**Constant-Q contours: which change moves what?**

**Student:** An LDMOS transistor, modelled as a resistance of 4 Ω, must be matched to 50 Ω at 2 GHz, with every node inside $|X|/R=Q=$ 1.5. What happens if I change the Q limit, the chart's reference, the frequency or the transistor resistance, one at a time?

**Lecturer:** First we need the contour. Take time dependence $e^{j\omega t}$, $R>0$, a real reference $Z_0>0$ and $\Gamma=(Z-Z_0)/(Z+Z_0)=u+jv$. Inverting,

$$\frac{Z}{Z_0}=\frac{1+\Gamma}{1-\Gamma}=\frac{1-u^2-v^2+2jv}{|1-\Gamma|^2}.$$

For $X>0$, setting $X/R=Q$ gives $2v/Q=1-u^2-v^2$, so

$$u^2+\left(v+\frac1Q\right)^2=1+\frac1{Q^2},\qquad v>0.$$

This arc has centre $(0,-1/Q)$, radius $\sqrt{1+1/Q^2}$ and end points $\pm1$, which are limits. For $X<0$ it is mirrored in the real axis. The allowed nodes lie between the two arcs or on them.

**Student:** And the match itself?

**Lecturer:** Use lossless sections, each a series inductor followed by a shunt capacitor, with a real resistance after each section. The inductor takes $R$ to $R(1+jQ_k)$. The capacitor keeps the conductance and cancels the susceptance, leaving $R(1+Q_k^2)$. Node Q rises to $Q_k$ along the inductor and falls to zero along the capacitor, so the corner decides. With $n$ sections,

$$\prod_{k=1}^{n}(1+Q_k^2)=m=\frac{R_L}{R_T}.$$

The largest factor is at least the geometric mean, so the smallest possible peak Q comes from equal sections: $Q_n=\sqrt{m^{1/n}-1}$. Here two sections need 1.59, which is too much, and three need 1.15, which fits.

### Change 1: raise the Q limit to 2

**Student:** The limit rises by 33.3 %, so the arc's crossing of the imaginary axis rises by the same percentage.

**Lecturer:** The sign is right, the size is not. At $u=0$ the height is

$$v_0=\frac{\sqrt{1+Q^2}-1}{Q},\qquad \frac{d\ln v_0}{d\ln Q}=\frac1{\sqrt{1+Q^2}}<1.$$

This exponent falls as $Q$ grows. Its values at the two ends therefore bound the rise between 13.7 % and 17.3 %.

**Student:** Calculating: $v_0$ goes from 0.535 to 0.618, a rise of 15.5 %. Does such a modest shift matter?

**Lecturer:** It does here: the new limit exceeds the 1.59 that two sections need. One section is saved.

### Change 2: draw the chart for $Z_0=$ 10 Ω

**Student:** The old reference was 50 Ω. Every point moves, so the contours must move too.

**Lecturer:** Points move along their contours. $X/R$ does not contain $Z_0$, so the arcs stay put. Lowering $Z_0$ raises $R/Z_0$, and a node slides towards $+1$.

**Student:** I'll test the corner $R_T(1+jQ)$ at the original limit. Its coordinates $(u,v)$ go from (−0.829, 0.203) to (−0.207, 0.517). Its distance from $(0,-1/Q)$ is 1.20 before and 1.20 after.

**Lecturer:** That is the same arc. With the physical load still at 50 Ω, $m$ is unchanged and three sections are still needed.

### Change 3: raise the frequency to 2.2 GHz

**Student:** Now the contours surely move. Reactance depends on frequency.

**Lecturer:** The contour equation contains no frequency; the node does the moving. Let the first inductor put its corner exactly on the limit arc at 2 GHz, and keep $R_T$ and $L$ fixed. Then $Q_1=\omega L/R_T$ is proportional to frequency, so the corner leaves the allowed region, with its Q up by 10 %.

**Student:** The inductor is $L=QR_T/\omega=$ 0.477 nH, and its corner goes from 1.5 to 1.65. So the higher frequency makes the match impossible within the limit?

**Lecturer:** No, it makes that inductor too large. Reducing it to 0.434 nH restores the same reactance and puts the corner back on the arc.

The imaginary part $v$ of $\Gamma$ is plotted against its real part $u$ for $X>0$, with the arcs for $Q=$ 1.5 and 2 and the first inductor's corner for $R_T=$ 4 Ω. At 2 GHz, changing $Z_0$ from 50 Ω to 10 Ω slides the corner along the lower arc. Raising the frequency to 2.2 GHz, with $L=$ 0.477 nH and $Z_0=$ 10 Ω held fixed, lifts the corner off that arc, while both arcs stay where they are.

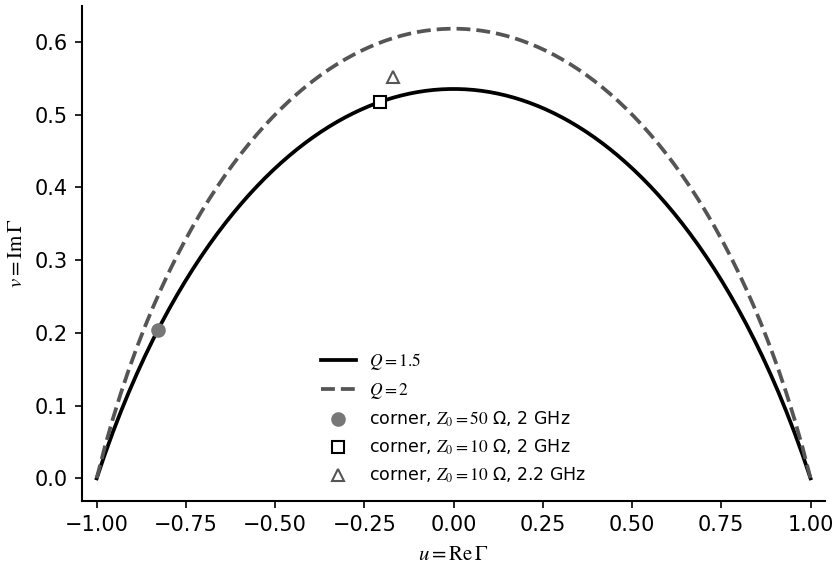

### Change 4: a transistor resistance of 5 Ω

**Student:** One ohm more, against a load of 50 Ω. That cannot change the design.

**Lecturer:** The ratio counts, not the difference. For two equal sections $(1+Q_2^2)^2=R_L/R_T$, hence

$$\frac{dQ_2}{d\ln R_T}=-\frac{1+Q_2^2}{4Q_2}.$$

The required Q must fall. The starting slope predicts a change of −0.124.

**Student:** The full formula takes $Q_2$ from 1.59 to 1.47, a change of −0.122. That is below the original limit of 1.5!

**Lecturer:** So two sections now suffice. Changing the limit moves the arcs; changing the reference slides nodes along them; changing the frequency with a fixed inductor carries its corner across them; changing the transistor resistance alters how far the match must travel between them.